# Appendix: Facet takeover in a vapour-etched germanium trench

## A.1 Geometry, conventions and model rates

A long trench in a (100) germanium wafer has a flat (100) floor and two (111)-type walls that slope outward, so the trench is wider at the top than at the floor. HCl vapour etches all three surfaces. The question is which ratio of the two etch rates makes the floor shrink until the walls meet in a V.

The cross-section is described by $x$ across the trench and $z$ upward along [100]. The plane $z=0$ is the underside of the mask, and $x=0$ is the symmetry plane. At time $t=0$ the floor lies at $z=-h_0$ and has width $w_0$.

The premises are these:

- The rates $R_{100}$ and $R_{111}$ are positive and constant in time and along each surface. Each is the distance by which a surface retreats into the solid per unit time, measured **along its own normal**.
- The mask is inert and stays in place, and the vapour also etches the walls beneath it.
- No further facets appear. At each time the void below the mask is the region above the floor plane and between the two wall planes.

The crystal is cubic. With $x$ along [011], the normals pointing from the solid into the void are [100] for the floor, [111] for the left wall and $[1\bar1\bar1]$ for the right wall. The angle $b$ between the floor normal and either wall normal follows from the scalar product:

$$\cos b=\frac{1}{\sqrt3},\qquad \sin b=\sqrt{\frac23}.$$

This gives $b=$ 54.7°, which is also the inclination of the walls to the floor.

The example trench has $w_0=$ 200 nm and $h_0=$ 100 nm. Two model recipes share the assumed floor rate $R_{100}=$ 1 nm/s. Recipe A has the assumed wall rate $R_{111}=$ 0.8 nm/s, and recipe B has the assumed wall rate $R_{111}=$ 0.2 nm/s. The times and widths below are therefore results of the model.

## A.2 A wrong attempt

**The argument in this section is wrong, and so is its result.**

> The wall retreats by $R_{111}t$ along its normal, which widens the floor. The floor sinks by $R_{100}t$, which takes that distance back. The net shift of the corner along the wall normal is
>
> $$\delta_{\text{net}}=(R_{111}-R_{100})\,t. \tag{W1}$$
>
> A shift along the wall normal becomes a horizontal shift on division by $\sin b$. With two corners,
>
> $$w_{\text{wrong}}=w_0+\frac{2t\,(R_{111}-R_{100})}{\sin b}. \tag{W2}$$
>
> The floor shrinks whenever $R_{111}<R_{100}$. Recipe A meets this condition, so its floor closes to a V after
>
> $$t_{\text{wrong}}=\frac{w_0\sin b}{2\,(R_{100}-R_{111})}, \tag{W3}$$
>
> which is 408 s.

## A.3 The symptom

The corner belongs to the wall, so its position must reproduce the wall rate that was put in. By (W2), the right corner moves by

$$\Delta x=\frac{(R_{111}-R_{100})\,t}{\sin b},\qquad \Delta z=-R_{100}t.$$

The unit normal of the right wall, pointing into the solid, is $(\sin b,\,-\cos b)$. The retreat of the wall implied by this corner is the component of the displacement along that normal:

$$\Delta x\sin b-\Delta z\cos b=\left[R_{111}-R_{100}(1-\cos b)\right]t.$$

The premise requires $R_{111}t$. Since $\cos b<1$ and $R_{100}>0$, the two disagree for every pair of rates. In recipe A the claimed corner implies a wall rate of 0.377 nm/s, although 0.8 nm/s was put in.

The case of equal rates shows the same contradiction. Equation (W2) then keeps the floor width constant, so each corner moves straight down by $R_{100}t$. A vertical step of that length carries the wall plane along its normal by $R_{100}t\cos b$, which is less than the required $R_{100}t$.

## A.4 The faulty line

The fault is in (W1). It subtracts a vertical distance from a distance along the wall normal. The floor's descent contributes to the balance along the wall normal through its projection, $R_{100}t\cos b$. The corrected line is

$$\delta_{\text{net}}=(R_{111}-R_{100}\cos b)\,t.$$

The condition $R_{111}<R_{100}$ inherits the fault: it compares two speeds that belong to different directions.

## A.5 Mended derivation

The right wall starts at the corner $(w_0/2,\,-h_0)$ and retreats along $(\sin b,\,-\cos b)$. Its plane at time $t$ is

$$x\sin b-(z+h_0)\cos b=\frac{w_0}{2}\sin b+R_{111}t. \tag{1}$$

The floor plane is

$$z=-h_0-R_{100}t. \tag{2}$$

The corner lies on both planes. Inserting (2) into (1) gives

$$x\sin b=\frac{w_0}{2}\sin b+R_{111}t-R_{100}t\cos b.$$

By symmetry the floor width is $w=2x$, so that, as long as $w\ge0$,

$$\boxed{\,w=w_0+\frac{2t\,(R_{111}-R_{100}\cos b)}{\sin b}=w_0+\sqrt2\,t\left(\sqrt3\,R_{111}-R_{100}\right)\,} \tag{3}$$

The sign of the bracket decides the outcome:

- For $R_{111}/R_{100}<1/\sqrt3$ the floor shrinks and the trench becomes a V.
- For $R_{111}/R_{100}=1/\sqrt3$ the floor keeps its width while it sinks.
- For $R_{111}/R_{100}>1/\sqrt3$ the floor widens.

The critical ratio is 0.577. In the first case, setting $w=0$ gives the closure time

$$t_V=\frac{w_0\sin b}{2\,(R_{100}\cos b-R_{111})}. \tag{4}$$

### Check by the removed area

The depth of the floor below the mask is $H=h_0+R_{100}t$. The cross-section of the void is a trapezoid of area

$$A=Hw+H^2\cot b.$$

Each wall has length $L=H/\sin b$. The area must grow at the rate at which the three surfaces sweep through the solid:

$$\frac{dA}{dt}=R_{100}w+2R_{111}L. \tag{5}$$

Differentiating $A$ with (3) gives

$$\frac{dA}{dt}=R_{100}w+H\left[\frac{2(R_{111}-R_{100}\cos b)}{\sin b}+2R_{100}\cot b\right]=R_{100}w+\frac{2R_{111}H}{\sin b},$$

which is (5). With (W2) in place of (3), the left side of (5) falls short of the right side by $2HR_{100}(1-\cos b)/\sin b$.

### The criterion as a race between apex and floor

The two wall planes intersect at $x=0$. Equation (1) puts this apex at

$$z_a=-h_0-\frac{w_0}{2}\tan b-\frac{R_{111}t}{\cos b}.$$

The apex sinks at $R_{111}/\cos b=\sqrt3\,R_{111}$, and the floor plane sinks at $R_{100}$. While the apex lies below the floor plane, the floor cuts off the tip of the V and has a finite width. The floor vanishes when its plane catches up with the apex, which requires $R_{100}>\sqrt3\,R_{111}$. This is the criterion already found.

After closure the floor plane lies below the apex and no longer bounds the void. The trench remains a V, whose tip sinks at $\sqrt3\,R_{111}$. In the opposite case, $R_{100}<\sqrt3\,R_{111}$, a trench that starts as a V with its apex on the floor plane, $w_0=0$, opens into a flat floor by (3).

### Longer walls do not imply a narrower floor

Before closure, the wall length $L=(h_0+R_{100}t)/\sin b$ grows at $R_{100}/\sin b$, whatever the value of $R_{111}$. The floor's share of the etched perimeter is $w/(w+2L)$. For $r=R_{111}/R_{100}>\cos b$ it tends at long times to

$$\frac{r-\cos b}{1+r-\cos b}.$$

In recipe A the share starts at 0.449 and tends to 0.182, although the floor widens throughout. A falling share of the perimeter is thus compatible with a growing floor, and the takeover criterion has to be read from $w$ itself.

## A.6 Size of the error

Subtracting (W2) from (3) gives the error in the floor width while both expressions are non-negative:

$$w-w_{\text{wrong}}=\frac{2R_{100}t\,(1-\cos b)}{\sin b}=2R_{100}t\tan\frac b2. \tag{6}$$

It does not depend on $R_{111}$. For the (111) walls it amounts to 1.04 times the etched floor depth $R_{100}t$.

| Quantity | Wrong rule | Corrected rule |
|---|---|---|
| Critical wall rate at the assumed floor rate | 1 nm/s | 0.577 nm/s |
| Recipe A: fate of the floor | closes | widens |
| Recipe A: floor width after 408 s | 0 nm | 423 nm |
| Recipe B: closure time | 102 s | 216 s |
| Recipe B: floor depth below the mask at closure | 202 nm | 316 nm |

For recipe A the error is one of kind: the wrong rule announces a V at a moment when the floor is 2.11 times as wide as at the start. The same reversal occurs for every ratio between $1/\sqrt3$ and 1.

For recipe B both rules predict a V, but the correct closure time is longer by the factor

$$\frac{t_V}{t_{\text{wrong}}}=\frac{R_{100}-R_{111}}{R_{100}\cos b-R_{111}},$$

which is 2.12. An etch stopped at the wrong closure time leaves a floor 106 nm wide.

For recipe A the corrected floor width rises while the wrong one falls to zero; for recipe B both fall to zero, the corrected one later. The curves show the floor width against time by (3) and (W2), set to zero after closure, for $w_0=$ 200 nm and $R_{100}=$ 1 nm/s, with $R_{111}=$ 0.8 nm/s in recipe A and 0.2 nm/s in recipe B.

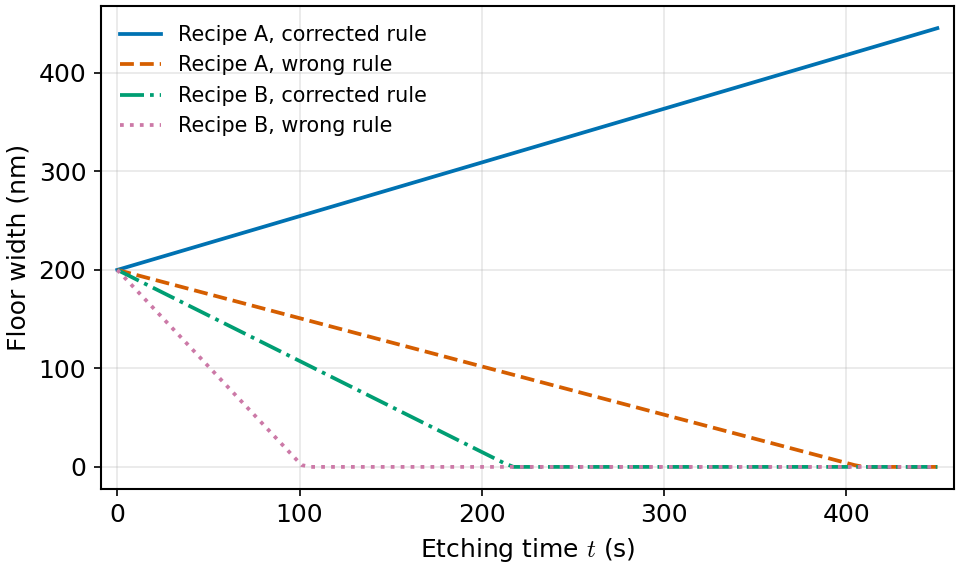

The slip also distorts a rate ratio deduced from a profile. Let the floor width change by $\Delta w$ while the floor sinks by $\Delta H=R_{100}t$. Equation (3) gives

$$\frac{R_{111}}{R_{100}}=\cos b+\frac{\sin b}{2}\,\frac{\Delta w}{\Delta H}. \tag{7}$$

Equation (W2) puts 1 in place of $\cos b$ and so overstates the ratio by $1-1/\sqrt3$, or 0.423, for any profile. A floor of constant width would be read as a sign of equal rates, whereas (7) assigns it the ratio $1/\sqrt3$.

The wall angle governs how far the two criteria lie apart. For flat facets, $b\to0$, the critical ratio $\cos b$ tends to 1 and the two criteria merge. For vertical walls, $b\to90°$, it tends to zero, and any positive wall rate widens the floor. The (111) walls lie between these limits, and their critical ratio is $1/\sqrt3$.